Appendix. Sidewall taper transferred from a receding mask facet

A mask with a sloped edge uncovers the film beneath it progressively as it erodes. Points that are uncovered later are etched for a shorter time, so the film acquires a sloped sidewall. The angle of this wall is derived below from the slope of the mask edge and the rates at which film and mask are removed.

A.1 Geometry and premises

The mask edge is straight and long, so that the problem is two-dimensional. The coordinate x is horizontal, z points upward, and z = 0 is the original upper surface of the film. "Film" denotes the material to be patterned, whether a layer or a substrate. All slope angles are measured from the horizontal, so that a vertical wall has the angle π/2.

At time t = 0 the film fills z ≤ 0. The mask covers x ≥ 0 and leaves x < 0 open. Its thickness rises linearly from zero at x = 0 to H at x = H/tan a, with 0 < a < π/2, and equals H beyond that point. The inclined part of the mask is called the facet. The facet meets the film at the foot and meets the flat top of the mask at the shoulder.

Four premises are used.

P1. Ions travel in the direction −z. Their flux Γ per unit horizontal area is uniform in space and constant in time. Material is removed where an ion first strikes. There is no spontaneous etching, no deposition or redeposition, and no reflection or deflection of ions.

P2. The film is homogeneous and thicker than the etched depth. Its yield, the number of atoms or formula units removed per incident ion, is positive and independent of the angle of incidence, of position and of time.

P3. The mask is homogeneous. Its yield Yₘ(θ) is positive and may depend on the angle of incidence θ, but not on position or time. The facet remains a plane of slope angle a, the top remains a horizontal plane, and the two continue to meet at a sharp shoulder.

P4. The film is fully protected wherever mask of positive thickness lies on it, and it etches at its full rate from the moment that this thickness reaches zero. The etch ends before the flat top of the mask is consumed.

Premises P1 and P2 define what is meant here by purely vertical etching of the film.

A.2 Normal speed and vertical rate

Let an exposed surface be described by its height z = h(x, t), with local slope p = ∂h/∂x = tan θ. Its unit normal, pointing into the gas, is

n = (−sin θ, cos θ).

Etching moves the surface into the solid with normal speed v. A point that follows the surface along its normal has the velocity −v n, that is,

dx/dt = v sin θ,  dz/dt = −v cos θ.

This point stays on the surface, so the chain rule gives dz/dt = ∂h/∂t + p dx/dt. Solving for the time derivative at fixed x,

∂h/∂t = −v cos θ − v sin θ tan θ = −v/cos θ.  (1)

The vertical rate V is defined as the speed at which the surface descends at fixed x. By (1),

V = −∂h/∂t = v/cos θ.  (2)

A vertically moving ion strikes an element of slope θ at the angle θ from its normal. An element of area dA has the horizontal projection cos θ dA and therefore receives Γ cos θ ions per unit of its own area and per unit time. If each ion removes Y(θ) units from a solid containing N such units per volume, then

v = Γ Y(θ) cos θ/N,  V = Γ Y(θ)/N.  (3)

The factor cos θ from the projection of the flux cancels the factor 1/cos θ in (2). The vertical rate thus depends on slope through the yield alone.

By P2 and (3), every exposed element of the film descends at one constant vertical rate, written F, whatever its slope. By P3 the facet descends at a constant vertical rate M, and the flat top at a constant vertical rate M₀. We define

S = F/M,  S₀ = F/M₀,  k = M/M₀ = Yₘ(a)/Yₘ(0).  (4)

Here S is the film-to-mask ratio of vertical rates with the mask rate taken on the facet, and S₀ is the selectivity between horizontal surfaces. They are related by S = S₀/k.

A.3 Recession of the mask

The facet starts as the plane z = x tan a and the top as the plane z = H. Each descends at its own vertical rate, so the mask thickness at time t is

m(x, t) = min(x tan a − Mt, H − M₀t)  (5)

wherever this expression is positive, and zero elsewhere.

The foot is the point at which the first argument in (5) vanishes. It lies at x = ut, where

u = M/tan a.  (6)

A plane of slope tan a that descends at the rate M is therefore the same plane translated horizontally at the speed u. The mask edge retreats sideways although no ion has a horizontal velocity.

The shoulder is the point at which the two arguments in (5) are equal. Its position is

X(t) = [H + (M − M₀)t]/tan a,

and the horizontal extent of the facet is

X(t) − ut = (H − M₀t)/tan a.  (7)

The facet therefore exists for as long as the flat top has positive thickness, and the last condition of P4 reads

t < H/M₀.  (8)

A.4 Profile of the film

Let τ(x) be the time at which the film at position x is uncovered. The region x ≤ 0 is open from the start and has τ = 0. A point with x > 0 is uncovered when the foot reaches it, so by (6)

τ(x) = x/u = x tan a/M.  (9)

From here on h(x, t) denotes the upper surface of the film. By P4 it stays at zero until t = τ(x), and afterwards it obeys ∂h/∂t = −F. Since F does not depend on slope, this equation does not couple neighbouring values of x, and it can be integrated at each x separately:

h(x, t) = −F [t − τ(x)]  for t ≥ τ(x).  (10)

Inserting (9) gives three regions:

h = −Ft  for x ≤ 0 (floor),
h = −Ft + (F/M) x tan a  for 0 ≤ x ≤ ut (sidewall),  (11)
h = 0  for x ≥ ut (covered film).

At x = 0 the first two expressions agree. At x = ut the second gives −Ft + Ft = 0 and agrees with the third. Floor, sidewall, facet and top thus form a continuous surface with one height for each x. No part overhangs another, so each exposed element receives the flux assumed in (3), and the solution is consistent with P1.

The sidewall in (11) is linear in x. It is a plane whose slope angle b satisfies tan b = ∂h/∂x = (F/M) tan a, or

tan b = S tan a.  (12)

This is the transfer relation. It holds under P1 to P4, over the time interval (8). The angle b does not depend on the etch time or on the mask thickness. Since the tangent increases between 0 and π/2, the wall is steeper than the facet for S > 1, parallel to it for S = 1, and shallower for S < 1.

A.5 The meaning of the rate ratio

The ratio in (12) is one of vertical rates, and its denominator belongs to the facet. In terms of the selectivity between horizontal surfaces, (4) and (12) give

tan b = (S₀/k) tan a.  (13)

Thus S₀ can stand in for S when k = 1. If the mask yield is higher on the facet than on the top, then k > 1, and the use of S₀ in (12) overestimates b.

The relation can also be written with normal speeds. By (2) these are v₁ = M cos a on the facet and v₂ = F cos b on the sidewall. Dividing, and replacing F/M by tan b/tan a, gives

v₂/v₁ = sin b/sin a.  (14)

Equivalently v₁/sin a = v₂/sin b = u. Facet and sidewall translate horizontally at the same speed, which keeps them joined at the foot.

A.6 Width, depth and sensitivity

At the etched depth D = Ft the lower edge of the sidewall is still at x = 0, while its upper edge has moved with the foot through the distance

w = ut = D/tan b = D/(S tan a).  (15)

Consider a trench bounded by two mirror-image mask edges whose feet are initially a distance W apart. Under P1 neither edge affects the other. The floor of the trench keeps the width W, and its opening at z = 0 widens to W + 2w.

Multiplying (8) by F expresses the range of validity as a limit on depth, and (15) turns this into a limit on the recession:

D < S₀H,  w < kH/tan a.  (16)

The attainable depth is therefore governed by S₀, whereas the taper is governed by S.

For the response of the wall to small changes, take the logarithm of (12) and use d(ln tan θ) = 2 dθ/sin 2θ. With S and a as independent variables and angles in radians,

db = (1/2) sin 2b · dS/S + (sin 2b/sin 2a) da.  (17)

At fixed a, both coefficients tend to zero as S grows and b approaches π/2.

A.7 Extensions

Each of the following cases changes one element of the premises.

Rates that vary in time. Let F(t) and M(t) be positive, continuous and uniform in space, with the facet still keeping its slope. The exposure time is then defined by

x tan a = ∫ M(t′) dt′, taken from 0 to τ,

so that dτ/dx = tan a/M(τ). The height of the uncovered film is

h(x, t) = −∫ F(t′) dt′, taken from τ to t.

Differentiating with respect to x, which enters through the lower limit, gives

∂h/∂x = F(τ) dτ/dx = S(τ) tan a.  (18)

Each part of the wall retains the slope set by the rate ratio at the moment of its exposure. A drift of the ion flux that scales F and M together leaves the wall plane. A ratio S that falls with time makes the wall steeper at the bottom than at the top.

A curved mask edge. Let the initial thickness m₀(x) rise smoothly and strictly from m₀(0) = 0, and let the mask yield be independent of angle. Every element of the mask then descends at the same constant rate M, so τ = m₀(x)/M. On the sidewall, (10) becomes

h(x, t) = S m₀(x) − Ft.  (19)

The wall is a copy of the consumed part of the mask edge, stretched vertically by the factor S. Differentiation shows that (12) holds point by point, with a and b taken at the same x.

A film yield that depends on angle. The vertical rate of the film is now a function F(θ), and (10) no longer follows. Suppose that a plane wall of angle b stays attached to the foot. Its equation is h = (x − ut) tan b, so it descends at the rate u tan b. This rate must equal F(b), and with (6)

tan b = [F(b)/M] tan a.  (20)

Equation (20) is a necessary condition on such a wall. It has the form of (12), but it is implicit in b, because the film rate is taken at the slope of the wall itself.

A.8 Numerical illustration

Consider a model of a nickel mask on SiC etched in SF₆/O₂, taken to obey P1 to P4. The rates and the mask shape are assumed parameters, so the results are those of the model. We assume a vertical SiC rate F = 12 nm/s, a rate M₀ = 0.4 nm/s on the flat nickel, and a facet enhancement k = 1.5. The mask has an assumed thickness H = 2 µm and an assumed facet angle a = 30°. A trench of initial opening W = 20 µm is to be etched to the depth D = 30 µm.

From (4), the facet descends at M = 0.60 nm/s, and the two rate ratios are S₀ = 30 and S = 20. The etch lasts D/F = 2500 s and leaves 1.00 µm of nickel on the flat top. The depth lies below the limit S₀H = 60 µm of (16), so the facet survives throughout.

Equation (12) gives

tan b = 11.5,  b = 85.1°.

By (6) the foot recedes at u = 1.04 nm/s, and by (15) it travels w = 2.60 µm. The trench is 20 µm wide at the floor and 25.2 µm wide at the top. By (17), a small change of the facet angle at fixed S reaches the wall multiplied by 0.199.

The same slope follows from a single column of material. At x = 1 µm the nickel is initially 0.577 µm thick and is consumed after 962 s. The SiC beneath it is then etched to a depth of 18.5 µm, which leaves it 11.5 µm above the floor. This height divided by x is again 11.5.

Using S₀ in place of S would give a wall angle of 86.7° and a recession of 1.73 µm, too small by the factor k. With the facet rate, the model transfers the 30° nickel facet into a SiC sidewall of 85.1°.

The facet angle a is varied in the figure, which shows the wall angle b from (12) at the fixed ratio S = 20 of the model, with S₀ = 30 in its place, and, for comparison, at S = 5 and S = 1. For large S the wall angle rises steeply at small a and then levels off toward the vertical, so that near the marked facet angle of 30° it responds only weakly to a. Using S₀ overestimates b throughout, most visibly for facets of a few degrees.

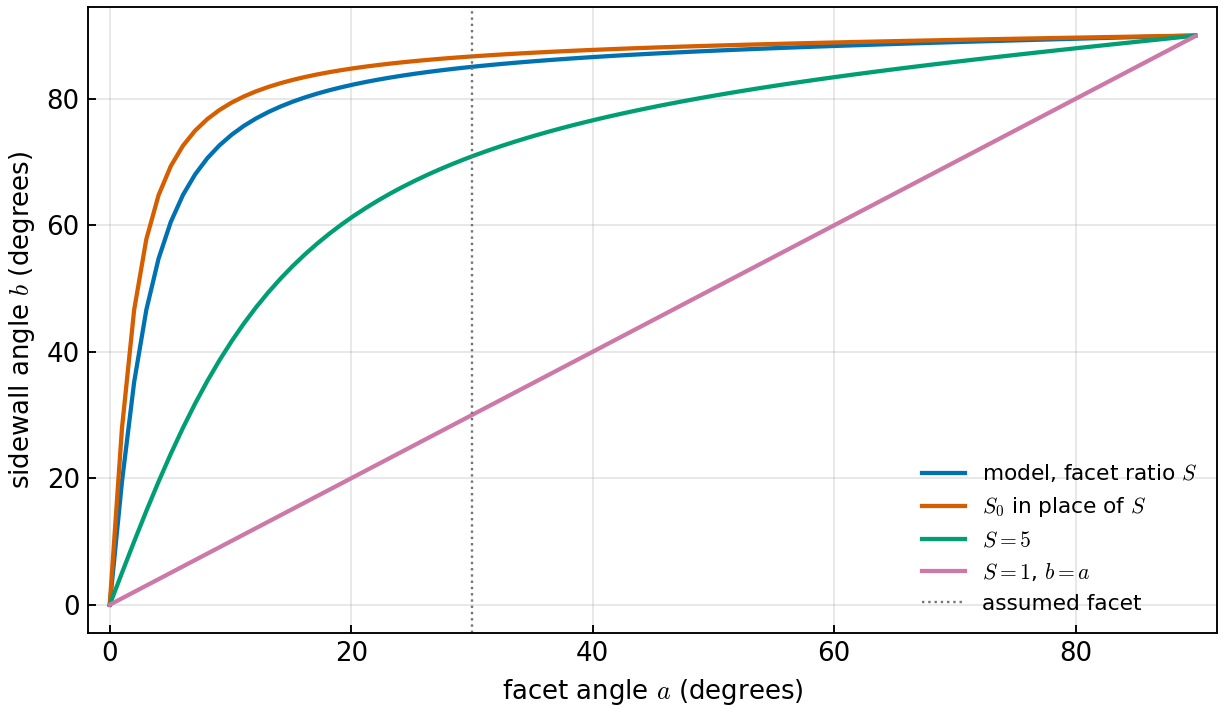

